\section*{Momentum-average self-energy of the Holstein polaron and its sum rules}

\subsection*{Premises and conventions}

One electron moves on a square lattice with periodic boundaries, in the limit of infinitely many sites. Each site carries one oscillator. With $\hbar=1$ and unit lattice constant,
\begin{equation}
H=-t\sum_{\langle i,l\rangle}(c_i^\dagger c_l+c_l^\dagger c_i)+\Omega\sum_i b_i^\dagger b_i+g\sum_i c_i^\dagger c_i\,(b_i+b_i^\dagger),
\end{equation}
where the first sum runs over nearest-neighbour pairs, $t\ge 0$, $\Omega>0$ and $g$ is real. The temperature is zero, so the electron is injected into the phonon vacuum $|0\rangle$. The hopping part is called $h$. Its band energy is $\varepsilon_{\mathbf k}=-2t(\cos k_x+\cos k_y)$. The propagators are
\begin{equation}
G(\mathbf k,\omega)=\langle 0|c_{\mathbf k}(\omega-H)^{-1}c_{\mathbf k}^\dagger|0\rangle=\frac{1}{\omega-\varepsilon_{\mathbf k}-\Sigma(\mathbf k,\omega)},\qquad
g_0(\omega)=\int\frac{d^2k}{(2\pi)^2}\,\frac{1}{\omega-\varepsilon_{\mathbf k}},
\end{equation}
the integral covering the Brillouin zone. The frequency has $\mathrm{Im}\,\omega>0$ unless stated otherwise. The abbreviation $g_n\equiv g_0(\omega-n\Omega)$ is used for $n\ge1$.

\subsection*{Statement}

The momentum-average (MA) self-energy is
\begin{equation}
\Sigma_{\rm MA}(\omega)=\cfrac{g^2g_1}{1-\cfrac{2g^2g_1g_2}{1-\cfrac{3g^2g_2g_3}{1-\cdots}}}\; .
\end{equation}
It has the following properties.
\begin{enumerate}
\item It is the self-energy of $H_V=PHP$, where $P$ projects on the space $V$ of states whose phonons all sit on one site, with the electron anywhere.
\item It is the sum of all self-energy diagrams in which each free propagator is replaced by its momentum average $g_0$ at the same energy.
\item It equals the self-energy of $H$ if $g=0$ or if $t=0$.
\item With $A=-\mathrm{Im}\,G/\pi$ at $\omega+i0^+$, the moments $M_n(\mathbf k)=\int d\omega\,\omega^nA(\mathbf k,\omega)$ agree with those of $H$ for $n=0,\dots,5$. For $n=6$,
\begin{equation}
M_6(\mathbf k)-M_6^{\rm MA}(\mathbf k)=4t^2g^4 .
\end{equation}
\item On the square lattice, for $\omega$ outside the interval $[-4t,4t]$,
\begin{equation}
g_0(\omega)=\frac{2}{\pi\omega}\,K\!\left(\frac{16t^2}{\omega^2}\right),\qquad
K(m)=\int_0^{\pi/2}\frac{d\theta}{\sqrt{1-m\sin^2\theta}} .
\end{equation}
\end{enumerate}

\subsection*{Proof of the continued fraction}

\textbf{Step 1: blocks of $H_V$.} An orthonormal basis of $V$ consists of $|i;0\rangle=c_i^\dagger|0\rangle$ and
\begin{equation}
|i;n_j\rangle=c_i^\dagger\frac{(b_j^\dagger)^n}{\sqrt{n!}}|0\rangle,\qquad n\ge1 .
\end{equation}
Let $H_Q$ be the block of $H_V$ with $n\ge1$. Hopping moves the electron and leaves $j$ and $n$ unchanged. The coupling changes $n$ if the electron is at $j$. If the electron is elsewhere, the coupling would create a phonon on a second site, and $P$ removes that state. Hence $H_Q$ conserves $j$.

The coupling between the blocks is $|i;0\rangle\to g\,|i;1_i\rangle$ and its adjoint. Block inversion of $\omega-H_V$ gives, for the zero-phonon states, the inverse of $\omega-h-\Sigma$ with
\begin{equation}
\Sigma_{il}=g^2\langle i;1_i|(\omega-H_Q)^{-1}|l;1_l\rangle=\delta_{il}\,g^2R_1 .
\end{equation}
The Kronecker symbol follows from conservation of $j$, and $R_1$ is the same for every site by translation symmetry. The self-energy of $H_V$ is therefore independent of $\mathbf k$.

\textbf{Step 2: recursion.} Fix $j$ and set $R_{l,n}=\langle l;n_j|(\omega-H_Q)^{-1}|j;1_j\rangle$, with $R_n\equiv R_{j,n}$ and $R_0\equiv0$. The identity $(\omega-H_Q)(\omega-H_Q)^{-1}=1$ reads
\begin{equation}
\sum_{l'}(\omega-n\Omega-h)_{ll'}R_{l',n}=\delta_{lj}\left[\delta_{n1}+g\sqrt n\,R_{n-1}+g\sqrt{n+1}\,R_{n+1}\right].
\end{equation}
The diagonal site element of $(\omega-n\Omega-h)^{-1}$ is $g_n$. Multiplying by this inverse and taking $l=j$ gives
\begin{equation}
R_n=g_n\left[\delta_{n1}+g\sqrt n\,R_{n-1}+g\sqrt{n+1}\,R_{n+1}\right].
\end{equation}

\textbf{Step 3: elimination.} Admit at most $N$ phonons, so $R_{N+1}=0$. Define
\begin{equation}
D_N=1,\qquad D_n=1-\frac{(n+1)g^2g_ng_{n+1}}{D_{n+1}}\quad(n<N).
\end{equation}
For $n=N\ge2$ the recursion gives $R_N=g\sqrt N\,g_NR_{N-1}/D_N$. If $R_{n+1}=g\sqrt{n+1}\,g_{n+1}R_n/D_{n+1}$ holds, its insertion in the recursion gives $D_nR_n=g_n[\delta_{n1}+g\sqrt n\,R_{n-1}]$. The form thus passes from $n+1$ to $n$ down to $n=2$, and at $n=1$ one obtains $R_1=g_1/D_1$. Therefore
\begin{equation}
\Sigma^{(N)}=\frac{g^2g_1}{D_1},
\end{equation}
which is the stated fraction cut after $N$ levels.

\textbf{Step 4: limit $N\to\infty$.} The operator $b_j+b_j^\dagger$ is bounded relative to $b_j^\dagger b_j$ with relative bound zero, and $h$ is bounded. By the Kato--Rellich theorem, $H_Q$ at fixed $j$ is self-adjoint, and the vectors with finitely many phonons, taken in the domain of the number operator, form a core. On each such vector the truncated operator coincides with $H_Q$ once $N$ is large enough. This implies strong convergence of the resolvents for $\mathrm{Im}\,\omega>0$, hence $\Sigma^{(N)}\to\Sigma_{\rm MA}$. Property 1 is proved.

\subsection*{Proof of the diagrammatic property}

Iterating the recursion for $R_1$ in powers of $g$ produces a sum over sequences of phonon numbers that start and end at 1, change by one at each vertex and never reach 0. Each visit to $n$ gives a factor $g_n$. Each absorption from $n$ to $n-1$, paired with an emission from $n-1$ to $n$, gives $g^2(\sqrt n)^2=ng^2$. The outer emission and absorption supply the prefactor $g^2$ of $\Sigma_{\rm MA}$.

By Wick's theorem, a self-energy diagram is a pairing of emissions with absorptions such that at least one phonon is present on each internal electron line. For a given sequence of phonon numbers, an absorption at number $n$ can end any of $n$ phonon lines, so the number of diagrams is the product of these factors $n$. In the diagrams of $H$ an electron line with $n$ phonons carries $1/(\omega-n\Omega-\varepsilon_{\mathbf p})$, with $\mathbf p$ fixed by momentum conservation. Replacing this factor by $g_n$ makes all diagrams of one sequence equal, and their sum is the series above. This proves property 2 order by order in $g$.

\subsection*{Proof of the two limits}

For $g=0$ both self-energies vanish. For $t=0$ the electron stays at its site, so repeated action of $H$ on $|i;0\rangle$ creates phonons at $i$ alone and remains in $V$. Hence $H$ and $H_V$ give the same propagator, which proves property 3.

Its closed form follows from $\tilde b=b_i+g/\Omega$, since
\begin{equation}
\Omega b_i^\dagger b_i+g(b_i+b_i^\dagger)=\Omega\tilde b^\dagger\tilde b-\frac{g^2}{\Omega}.
\end{equation}
The vacuum of $b_i$ obeys $\tilde b|0\rangle=(g/\Omega)|0\rangle$. It is a coherent state of $\tilde b$, with Poisson weights of mean $a=g^2/\Omega^2$. Thus
\begin{equation}
\frac{1}{\omega-\Sigma_{\rm MA}(\omega)}\bigg|_{t=0}=e^{-a}\sum_{n=0}^\infty\frac{a^n}{n!}\,\frac{1}{\omega+a\Omega-n\Omega}.
\end{equation}

\subsection*{Proof of the sum rules}

\textbf{Step 1: comparison with $H$.} The spectral theorem gives $M_n(\mathbf k)=\langle0|c_{\mathbf k}H^nc_{\mathbf k}^\dagger|0\rangle$, and the same formula with $H_V$ gives $M_n^{\rm MA}$. Expand $H^n$ into sequences of hops, emissions, absorptions and phonon-number terms. A sequence contributes to the difference if it visits a state with phonons on two different sites.

To reach such a state from a zero-phonon state requires two emissions and at least one hop between them. By hermiticity the return also takes at least three factors. A contributing sequence therefore has $n\ge6$, so $M_n=M_n^{\rm MA}$ for $n\le5$.

For $n=6$ the first three factors must be an emission at some $j$, a hop to a neighbour $l$, and an emission at $l$. The electron is then at $l$, with one phonon at $j$ and one at $l$. The return in three factors must be the reverse: absorption at $l$, hop to $j$, absorption at $j$. Its amplitude is $g^4(-t)^2$. The four neighbours $l$ give $4t^2g^4$. Start and end site coincide, so the result is independent of $\mathbf k$. Property 4 is proved.

\textbf{Step 2: explicit moments.} Along $\omega=i\eta$ with $\eta\to\infty$, write $\Sigma_{\rm MA}\sim\sum_{n\ge0} s_n\omega^{-n-1}$. Since $\int\varepsilon_{\mathbf k}\,d^2k=0$ and the zone average of $\varepsilon_{\mathbf k}^2$ is $4t^2$, one has $g_0(z)=z^{-1}+4t^2z^{-3}+O(z^{-5})$. Insertion in the continued fraction gives
\begin{equation}
\begin{aligned}
s_0&=g^2, & s_2&=g^2(\Omega^2+4t^2+2g^2),\\
s_1&=g^2\Omega, & s_3&=g^2\Omega(\Omega^2+12t^2+8g^2).
\end{aligned}
\end{equation}
The propagator behaves as $G\sim\sum_nM_n\omega^{-n-1}$. Comparing powers in $\omega G=1+\varepsilon_{\mathbf k}G+\Sigma G$ yields $M_0=1$ and
\begin{equation}
M_{n+1}=\varepsilon_{\mathbf k}M_n+\sum_{m=0}^{n-1}s_mM_{n-1-m}.
\end{equation}
With $\varepsilon\equiv\varepsilon_{\mathbf k}$, the moments shared by $H$ and MA are
\begin{equation}
\begin{aligned}
M_0&=1,\qquad M_1=\varepsilon,\qquad M_2=\varepsilon^2+s_0,\qquad M_3=\varepsilon^3+2\varepsilon s_0+s_1,\\
M_4&=\varepsilon^4+3\varepsilon^2s_0+2\varepsilon s_1+s_2+s_0^2,\\
M_5&=\varepsilon^5+4\varepsilon^3s_0+3\varepsilon^2s_1+2\varepsilon s_2+3\varepsilon s_0^2+s_3+2s_0s_1 .
\end{aligned}
\end{equation}

\subsection*{Proof of the elliptic form}

Put $k_x=\alpha+\beta$ and $k_y=\alpha-\beta$. This map of the torus $[-\pi,\pi]^2$ onto itself is two-to-one and preserves the uniform average, and $\cos k_x+\cos k_y=2\cos\alpha\cos\beta$. Take $\omega$ real with $|\omega|>4t$. The standard integral
\begin{equation}
\int_{-\pi}^{\pi}\frac{d\beta}{2\pi}\,\frac{1}{\omega+B\cos\beta}=\frac{1}{\omega\sqrt{1-B^2/\omega^2}},\qquad |B|<|\omega|,
\end{equation}
with $B=4t\cos\alpha$ leaves
\begin{equation}
g_0(\omega)=\frac1\omega\int_{-\pi}^{\pi}\frac{d\alpha}{2\pi}\,\frac{1}{\sqrt{1-(16t^2/\omega^2)\cos^2\alpha}}=\frac{2}{\pi\omega}K\!\left(\frac{16t^2}{\omega^2}\right).
\end{equation}
Both sides are analytic for $\omega$ outside $[-4t,4t]$, so the equality extends to that whole domain. Property 5 is proved.

\subsection*{Numerical illustration}

Consider a model two-dimensional channel with one orbital per site of a square lattice. Its assumed parameters are $t=100$~meV, $\Omega=100$~meV and $g=150$~meV. The fraction is cut after $N=10$ levels. At $\mathbf k=0$ the band energy is $-4t$, and a pole of the propagator below the band obeys
\begin{equation}
E=-4t+\Sigma^{(10)}(E),\qquad E<-4t .
\end{equation}
With the elliptic form of $g_0$, this equation has the root
\begin{equation}
E=-459.8~\mathrm{meV},
\end{equation}
which lies $59.8$~meV below the bare band minimum. The first levels of the fraction at this energy are as follows.
\begin{center}
\begin{tabular}{ccc}
$n$ & $g_0(E-n\Omega)$ in eV$^{-1}$ & $D_n$\\ \hline
1 & $-2.12$ & $0.798$\\
2 & $-1.69$ & $0.798$\\
3 & $-1.43$ & $0.806$
\end{tabular}
\end{center}
The first row gives $\Sigma^{(10)}(E)=g^2g_1/D_1=-59.8$~meV, equal to $E+4t$.

All $D_n$ are positive at $E$, so the elimination is regular there and $E$ is an eigenvalue of $H$ projected on the states of $V$ with at most ten phonons and total momentum zero. The residue of the pole is the weight of the zero-phonon state in the eigenvector,
\begin{equation}
Z=\left[1-\frac{d\Sigma^{(10)}}{d\omega}\right]^{-1}_{\omega=E}=0.804.
\end{equation}

The Rayleigh--Ritz principle makes $E$ an upper bound on the lowest energy $E_{\rm min}$ of $H$ at total momentum zero. A lower bound follows from $h\ge-4t$ and from the completed square used at $t=0$, which bounds the oscillator and coupling terms below by $-g^2/\Omega$. Together,
\begin{equation}
-625.0~\mathrm{meV}\;\le\;E_{\rm min}\;\le\;-459.8~\mathrm{meV}.
\end{equation}

How closely do these two bounds confine $E_{\rm min}$ as the coupling changes? The figure shows both bounds against $g$, with $t=100$~meV, $\Omega=100$~meV and $N=10$ held fixed. Both move down from the bare band minimum as $g$ grows, but the lower bound falls faster, so the interval left for $E_{\rm min}$ widens.

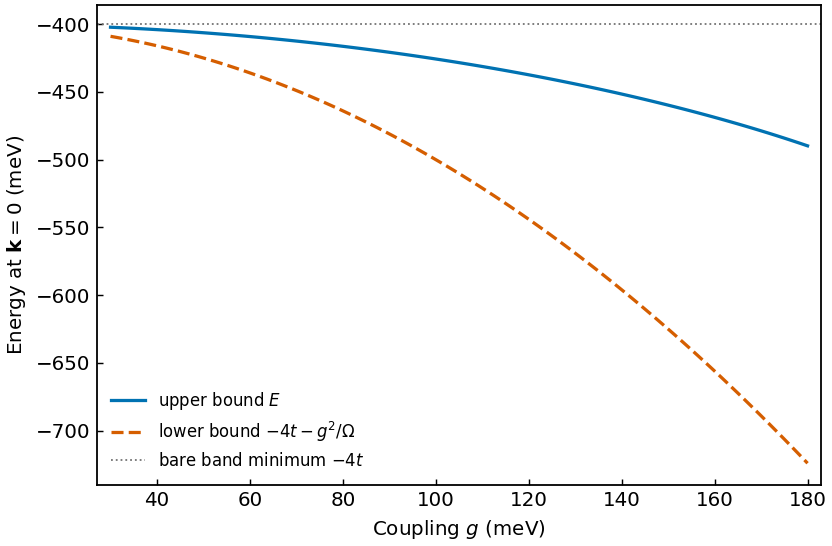

